# Margin comments on the stretched 9j symbol

**Statement.** Let

$$j_3=j_1+j_2,\qquad j_9=j_3+j_6 .$$

Then the sum over products of three 6j symbols that defines the 9j symbol has one nonzero term, at $x=j_2+j_6$, and the 9j symbol is a sign times the square root of one product of factorials. If all rows and columns are stretched,

$$\begin{Bmatrix} a&b&a+b\\ d&e&d+e\\ a+d&b+e&a+b+d+e\end{Bmatrix}=\frac{1}{\sqrt{[a+b]\,[d+e]\,[a+d]\,[b+e]}} .$$

**Conventions.** All $j$ are non-negative integers or half-integers, and $[j]=2j+1$. Three of them form a triad if their sum is an integer and none exceeds the sum of the other two. A 6j symbol $\begin{Bmatrix}p&q&r\\u&v&w\end{Bmatrix}$ vanishes unless $(pqr)$, $(pvw)$, $(uqw)$ and $(uvr)$ are triads. It is unchanged when columns are permuted, and when upper and lower entries are exchanged in two columns at once. The 9j symbol is

$$\begin{Bmatrix} j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}=\sum_x(-1)^{2x}[x]\begin{Bmatrix} j_1&j_4&j_7\\ j_8&j_9&x\end{Bmatrix}\begin{Bmatrix} j_2&j_5&j_8\\ j_4&x&j_6\end{Bmatrix}\begin{Bmatrix} j_3&j_6&j_9\\ x&j_1&j_2\end{Bmatrix}.$$

Its three rows and three columns are taken to be triads; otherwise one of the 6j symbols vanishes in every term.

## Comment 1: why one $x$ survives

The variable $x$ occurs in the triads $(x\,j_2\,j_6)$, $(x\,j_1\,j_9)$ and $(x\,j_4\,j_8)$. The first gives $x\le j_2+j_6$. The second gives $x\ge j_9-j_1=j_2+j_6$. Hence $x=j_2+j_6$, and $j_9=j_1+x$.

The third triad must also admit this value. It does, because the rows and columns of the 9j symbol give three inequalities:

- $j_1+x=j_9\le j_7+j_8\le j_1+j_4+j_8$, so $x\le j_4+j_8$;
- $j_8\le j_2+j_5\le j_2+j_4+j_6=x+j_4$;
- $j_4\le j_5+j_6\le j_2+j_8+j_6=x+j_8$.

The sum $x+j_4+j_8$ equals $(j_2+j_5+j_8)+(j_4+j_5+j_6)-2j_5$, which is an integer.

## Comment 2: a stretched 6j symbol has no sum

Write $\Delta^2(abc)=(a+b-c)!\,(a+c-b)!\,(b+c-a)!/(a+b+c+1)!$ with $\Delta\ge 0$. Racah's formula for a 6j symbol with admissible triads is

$$\begin{Bmatrix}p&q&r\\u&v&w\end{Bmatrix}=\Delta(pqr)\Delta(pvw)\Delta(uqw)\Delta(uvr)\sum_t\frac{(-1)^t(t+1)!}{D_t},$$

$$\begin{aligned}D_t={}&(t-p-q-r)!\,(t-p-v-w)!\,(t-u-q-w)!\,(t-u-v-r)!\\&\times(p+q+u+v-t)!\,(q+r+v+w-t)!\,(r+p+w+u-t)!\end{aligned}$$

with $t$ running over the integers for which no factorial argument is negative.

Set $r=p+q$. The fourth factorial requires $t\ge r+u+v$, and the fifth requires $t\le r+u+v$. So $t=r+u+v$, and

$$D_t=(u+v-r)!\,(q+u-w)!\,(p+v-w)!\,(q+w-u)!\,(p+w-v)! .$$

The triad conditions make all these arguments non-negative.

To collect the factorials, define

$$G(a;b,c)=\frac{(b+c-a)!}{(a+b-c)!\,(a+c-b)!\,(a+b+c+1)!},$$

which is symmetric in $b$ and $c$. After squaring, the pieces combine as follows:

$$\frac{\Delta^2(pvw)}{[(p+v-w)!\,(p+w-v)!]^2}=G(p;v,w),\qquad \frac{\Delta^2(uqw)}{[(q+u-w)!\,(q+w-u)!]^2}=G(q;u,w),$$

$$\Delta^2(uvr)\left[\frac{(r+u+v+1)!}{(u+v-r)!}\right]^2=\frac{1}{G(r;u,v)},\qquad \Delta^2(pqr)=\frac{(2p)!\,(2q)!}{(2r+1)!}.$$

(In these fractions the square brackets group terms.) Therefore, for $r=p+q$,

$$\begin{Bmatrix}p&q&r\\u&v&w\end{Bmatrix}=(-1)^{r+u+v}\left[\frac{(2p)!\,(2q)!}{(2r+1)!}\,\frac{G(p;v,w)\,G(q;u,w)}{G(r;u,v)}\right]^{1/2}.\qquad(\text{S})$$

## Comment 3: all three 6j symbols are stretched

The symmetries bring the first two symbols to the form required by (S):

$$\begin{Bmatrix} j_1&j_4&j_7\\ j_8&j_9&x\end{Bmatrix}=\begin{Bmatrix} j_1&x&j_9\\ j_8&j_7&j_4\end{Bmatrix},\qquad \begin{Bmatrix} j_2&j_5&j_8\\ j_4&x&j_6\end{Bmatrix}=\begin{Bmatrix} j_2&j_6&x\\ j_4&j_8&j_5\end{Bmatrix}.$$

In each case upper and lower entries are exchanged in the last two columns, and then those columns are interchanged. Since $j_9=j_1+x$ and $x=j_2+j_6$, (S) gives the squares

$$P_1=\frac{(2j_1)!\,(2x)!}{(2j_9+1)!}\,\frac{G(j_1;j_4,j_7)\,G(x;j_4,j_8)}{G(j_9;j_7,j_8)},$$

$$P_2=\frac{(2j_2)!\,(2j_6)!}{(2x+1)!}\,\frac{G(j_2;j_5,j_8)\,G(j_6;j_4,j_5)}{G(x;j_4,j_8)},$$

with signs $(-1)^{j_7+j_8+j_9}$ and $(-1)^{x+j_4+j_8}$.

The third symbol already has the required form, with $r=j_9=j_3+j_6$. Its square is

$$P_3=\frac{(2j_3)!\,(2j_6)!}{(2j_9+1)!}\,\frac{G(j_3;j_1,j_2)\,G(j_6;x,j_2)}{G(j_9;x,j_1)} .$$

Here every $G$ has a zero among its differences:

$$G(j_3;j_1,j_2)=\frac{1}{(2j_1)!\,(2j_2)!\,(2j_3+1)!},\qquad G(j_6;x,j_2)=\frac{(2j_2)!}{(2j_6)!\,(2x+1)!},$$

$$\frac{1}{G(j_9;x,j_1)}=(2x)!\,(2j_1)!\,(2j_9+1)! .$$

Multiplication leaves $P_3=1/([j_3][x])$. The sign is $(-1)^{j_9+x+j_1}=(-1)^{2j_9}$.

## Comment 4: $x$ cancels from the magnitude

The squared magnitude of the 9j symbol is $[x]^2P_1P_2P_3=[x]P_1P_2/[j_3]$. In $P_1P_2$ the two factors $G(x;j_4,j_8)$ cancel, and $(2x)!/(2x+1)!=1/[x]$ removes the remaining $[x]$.

## Comment 5: the sign with half-integers present

Collecting the exponents and using $j_9=j_1+x$,

$$2x+2j_9+(j_7+j_8+j_9)+(x+j_4+j_8)=6x+3j_1+j_4+j_7+2j_8 .$$

Subtract the integer $j_1+j_4-j_7$. The difference is

$$6x+2j_1+2j_7+2j_8=2(x+j_4+j_8)+2(j_1+j_4+j_7)+2(2x-2j_4).$$

Each bracket on the right is an integer, so the difference is even and the sign is $(-1)^{j_1+j_4-j_7}$. The result for $j_3=j_1+j_2$ and $j_9=j_3+j_6$ is

$$\boxed{\begin{aligned}\begin{Bmatrix} j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}={}&(-1)^{j_1+j_4-j_7}\left[\frac{(2j_1)!\,(2j_2)!\,(2j_6)!}{[j_3]\,(2j_9+1)!}\right]^{1/2}\\&\times\left[\frac{G(j_1;j_4,j_7)\,G(j_2;j_5,j_8)\,G(j_6;j_4,j_5)}{G(j_9;j_7,j_8)}\right]^{1/2}\end{aligned}}$$

## Comment 6: the fully stretched case

Put $j_1=a$, $j_2=b$, $j_4=d$, $j_5=e$, $j_6=d+e$, $j_7=a+d$, $j_8=b+e$ and $j_9=J=a+b+d+e$. The sign exponent is zero. The four factors become

$$G(a;d,a+d)=\frac{(2d)!}{(2a)!\,(2a+2d+1)!},\qquad G(b;e,b+e)=\frac{(2e)!}{(2b)!\,(2b+2e+1)!},$$

$$G(d+e;d,e)=\frac{1}{(2d)!\,(2e)!\,(2d+2e+1)!},$$

$$\frac{1}{G(J;a+d,b+e)}=(2a+2d)!\,(2b+2e)!\,(2J+1)! .$$

Multiply them by $(2a)!\,(2b)!\,(2d+2e)!/\big([a+b]\,(2J+1)!\big)$. The factorials of $2a$, $2b$, $2d$, $2e$ and $2J+1$ cancel. Three ratios of the form $(2k)!/(2k+1)!=1/[k]$ remain, with $k=a+d$, $b+e$ and $d+e$. The square root is the value in the opening statement.

## Comment 7: four Ni²⁺ spins in an oxide film

Consider a model tetramer of Ni²⁺ ions in an oxide film, each with an assumed spin $s=$ 1. With dimensionless spin operators, let

$$H=-J_a(\mathbf s_1\cdot\mathbf s_2+\mathbf s_3\cdot\mathbf s_4)-J_b(\mathbf s_1\cdot\mathbf s_3+\mathbf s_2\cdot\mathbf s_4),$$

where the assumed ferromagnetic couplings are $J_a=$ 2 meV and $J_b=$ 1 meV.

Couple the pairs $(12)$ and $(34)$ to spin 2 each, and then to total spin 4. In the other pairing, $S_{13}$ and $S_{24}$ are at most 2 and must add to at least 4, so both equal 2. The standard recoupling coefficient between the two schemes is

$$\langle(12)2,(34)2;4\,|\,(13)2,(24)2;4\rangle=\sqrt{[2][2][2][2]}\begin{Bmatrix}1&1&2\\1&1&2\\2&2&4\end{Bmatrix}.$$

The 9j symbol is 0.0400, and the coefficient is 1.00. The two coupled states are therefore identical, including their sign.

For a pair of spin $S$, $\mathbf s_i\cdot\mathbf s_j=\tfrac12[S(S+1)-2s(s+1)]$, where the square brackets group terms. This increases with $S$ and reaches its maximum $s^2$ at $S=2s$. The state with total spin 4 has this maximum on all four bonds, so it attains the lower bound of $H$,

$$E_0=-2s^2(J_a+J_b),$$

which is −6.00 meV. Diagonalising $H$ in the product space of the four spins gives a ninefold lowest level at this energy, with the next level 2.00 meV higher. The nine states with total spin 4 are thus the complete ground multiplet of the model, and either pairing describes them with the same coupled states.

Diagonalising $H$ in the product space of the four spins also shows how the separation of the ground multiplet depends on the couplings: the plot gives the gap to the next level against $J_b$, with $s=$ 1 and $J_a=$ 2 meV held fixed. The gap grows linearly from zero until $J_b=J_a$ and stays constant beyond, so the weaker of the two couplings sets it.

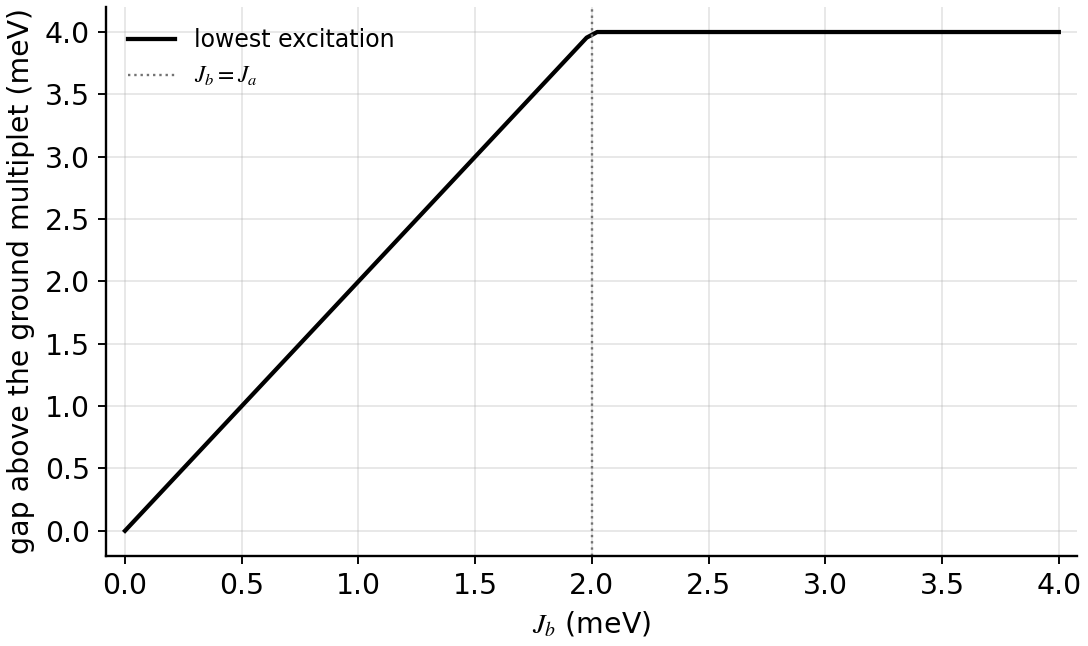

